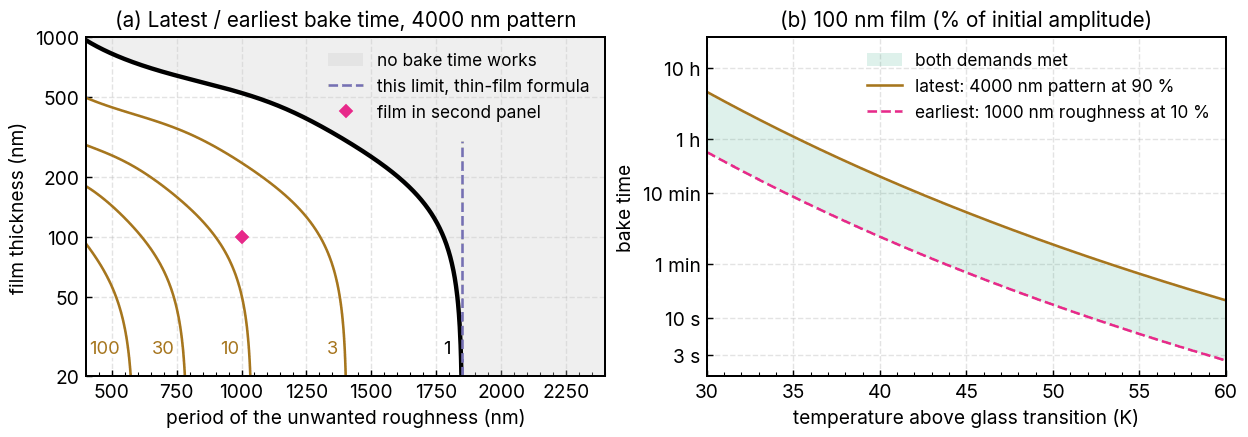

**Prediction: halve the period of the pattern to be kept, from 4000 to 2000 nm. Panel (a) should keep every curve exactly as drawn, with every number on both axes halved.**

The map is calculated for shallow ripples on a viscous polymer film, levelled by surface tension. A bake must leave the pattern at least 90 % of its amplitude and the roughness at most 10 %. The numbers on the curves say how many times longer the latest allowed bake is than the earliest.

Surface tension divided by viscosity, $\gamma/\eta$, is a velocity. A ripple of period $L$ on a film of thickness $d$ must therefore level at a rate

$$r=\frac{\gamma}{\eta L}\,f(d/L),$$

where $f$ depends only on the ratio $d/L$. Halve the pattern period, the roughness period and the thickness together, and both rates double. Their ratio, which fixes the number on each curve, stays the same.

So the present map can already be used for the finer pattern: double your roughness period and your thickness, then look there. The film marked by the diamond, 100 nm thick with 1000 nm roughness, must be looked up at 2000 nm and 200 nm. The shading at that point gives the verdict.

In panel (b), the dashed curve should stay where it is, since the roughness and the film are unchanged. The solid curve should drop by a factor of about 14, more than the present gap between the two, and the green band should vanish. A hotter bake won't bring it back: temperature enters through the viscosity, which shifts both times by the same factor.

**Choosing a thickness.** Suppose the 2000 nm pattern carries roughness of period 500 nm, and you want the latest bake time to be at least three times the earliest. Go to 1000 nm on the present horizontal axis, climb to the curve labelled 3, and halve the thickness you find. The answer is about 120 nm. A 100 nm film meets this demand, although the same film fails for 1000 nm roughness. Going much thinner widens the time window, but the film also levels more slowly, so the bake takes longer.

The black curve gives one more design rule. Follow it down to its foot and halve the period there: for the 2000 nm pattern, roughness of longer period than this can't be removed at any thickness on the map.

The halving rule assumes that the liquid sticks to the substrate and has the same viscosity at every thickness. Slip would bring in a length of its own, which doesn't shrink with the pattern, and the copy would no longer be exact.